**Mercury-sensitised activation of disilane in argon: a two-cell model**

Dear colleague,

Two cells exchanging resonance photons give a simple model of disilane activation in a lamp reactor. They also show which rate the usual formula gives: the total over the reactor, not the local one.

**The model**

Divide the reactor into two identical halves with the same uniform gas. Cell $j$ holds $n_j$ excited mercury atoms and absorbs $I_j$ lamp photons per second. These are first absorptions; reabsorbed fluorescence is counted separately. An excited atom has three fates:

- Disilane of density $M$ quenches it at rate $k_qM$. A fraction $\phi$ of these quenches activates a disilane molecule.
- Argon of density $B$ quenches it at rate $k_bB$, without activation.
- It radiates at rate $A$. The photon is reabsorbed by mercury in the same cell with probability $s$, is reabsorbed in the other cell with probability $t$, or escapes with probability $g=1-s-t$.

Reabsorption restores the same excited state. The probabilities are constants, and excited atoms neither cross between cells nor decay at walls. With $K=k_qM+k_bB$, the steady state obeys

$$
\begin{aligned}
[K+(1-s)A]\,n_1-tA\,n_2&=I_1,\\
[K+(1-s)A]\,n_2-tA\,n_1&=I_2 .
\end{aligned}
$$

**Closed solution**

Add and subtract the two equations, using $1-s=g+t$:

$$
n_1+n_2=\frac{I_1+I_2}{K+gA},\qquad
n_1-n_2=\frac{I_1-I_2}{K+(g+2t)A}.
$$

The activation rate in cell $j$ is $R_j=\phi k_qM\,n_j$. With $I_{\rm abs}=I_1+I_2$, the total $R=R_1+R_2$ is therefore

$$
R=\phi I_{\rm abs}\,Y,\qquad
Y=\frac{k_qM}{k_qM+k_bB+gA}.
$$

This is the general statement, and it holds however the lamp light is divided between the cells. Here $Y$ is the probability that an absorbed lamp photon ends in a disilane quench.

Following one excitation gives the same answer. Each time mercury is excited, disilane quenches it with probability $k_qM/(K+A)$, and emission followed by reabsorption occurs with probability $(1-g)A/(K+A)$. Summing over all generations,

$$
Y=\frac{k_qM}{K+A}\sum_{n=0}^{\infty}\left[\frac{(1-g)A}{K+A}\right]^n
=\frac{k_qM}{K+gA}.
$$

The factor $g$ thus belongs with first absorptions. If you count every absorption, including reabsorptions, the count is $(K+A)(n_1+n_2)$ per second, and the denominator of the yield becomes $K+A$.

**Numbers**

Take a total pressure of 500 Pa, a gas temperature of 400 K and a disilane mole fraction of 2 percent, the rest being argon. The ideal-gas law gives $M=$ 1.81 × 10¹⁵ cm⁻³ and $B=$ 8.87 × 10¹⁶ cm⁻³.

The following parameters are assumed, so the results belong to the model:

- $k_q=$ 3 × 10⁻¹⁰ cm³ s⁻¹ and $k_b=$ 10⁻¹² cm³ s⁻¹
- $A=$ 8 × 10⁶ s⁻¹
- $s=$ 0.6, $t=$ 0.3 and $\phi=$ 0.8

The three loss rates are then

- $k_qM=$ 5.43 × 10⁵ s⁻¹
- $k_bB=$ 8.87 × 10⁴ s⁻¹
- $gA=$ 8.00 × 10⁵ s⁻¹

They give $Y=$ 0.379. If every emitted photon escaped ($g=1$), the yield would be 0.0629. Trapping raises it because a reabsorbed photon gives disilane another chance to quench.

Now let the lamp favour cell 1. The last column applies the general formula to each row's own first absorptions.

| | First absorptions (s⁻¹) | Activations, two-cell solution (s⁻¹) | Activations, general formula (s⁻¹) |
|---|---:|---:|---:|
| Cell 1 | 9 × 10¹⁵ | 1.80 × 10¹⁵ | 2.73 × 10¹⁵ |
| Cell 2 | 10¹⁵ | 1.24 × 10¹⁵ | 3.03 × 10¹⁴ |
| Total | 1.00 × 10¹⁶ | 3.03 × 10¹⁵ | 3.03 × 10¹⁵ |

The totals agree, but the separate cells do not.

**What the comparison says about uniformity**

Rewriting the balance for cell 1 identifies the difference:

$$
R_1=\phi Y\left[I_1-tA(n_1-n_2)\right].
$$

The subtracted term is the net number of photons per second passed from cell 1 to cell 2. Cell 2 gains the same number, so the transfer cancels in the total. The formula therefore holds cell by cell when $t=0$ or $I_1=I_2$.

Activation rates in the two cells and their total are plotted against $t$, with the escape probability fixed at $g=$ 0.1, so that $s=1-g-t$, and with the first absorptions and all other parameters as in the table. As $t$ grows from zero, where each cell obeys the general formula, $R_1$ falls and $R_2$ rises, steeply at first and then slowly, while the total stays constant.

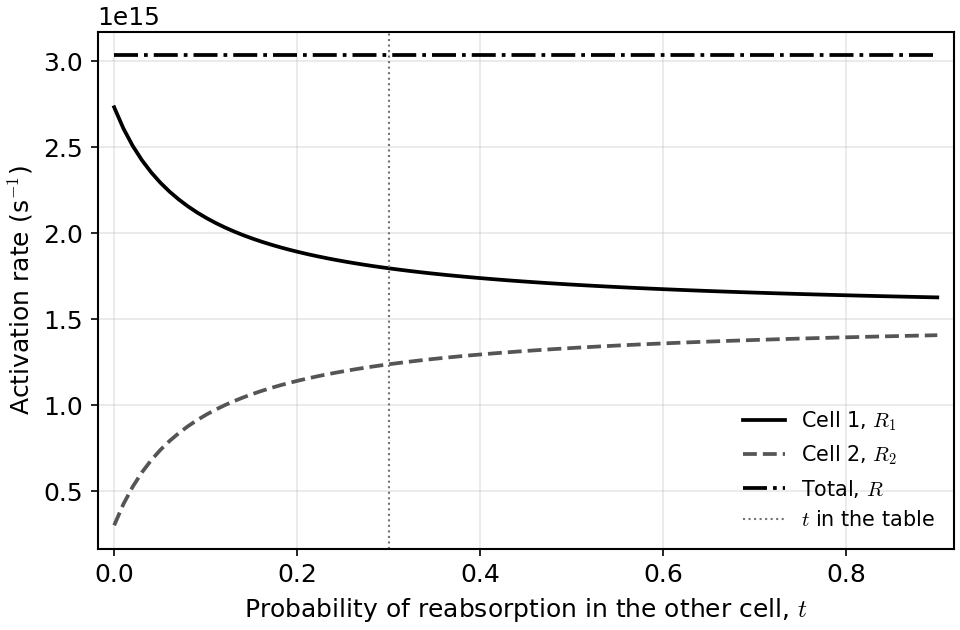

Dividing the difference of the rates by their sum gives

$$
\frac{R_1-R_2}{R_1+R_2}
=\frac{I_1-I_2}{I_1+I_2}\,
\frac{K+gA}{K+(g+2t)A}.
$$

For $t>0$ the last factor is below one, so photon exchange makes activation more even than the lamp absorption. Here the contrast falls from 0.800 to 0.184.

When both cells have the same quenching rates and the same escape probability, as here, use the general formula for the total activation rate. For an activation profile under uneven illumination, keep the photon-exchange term.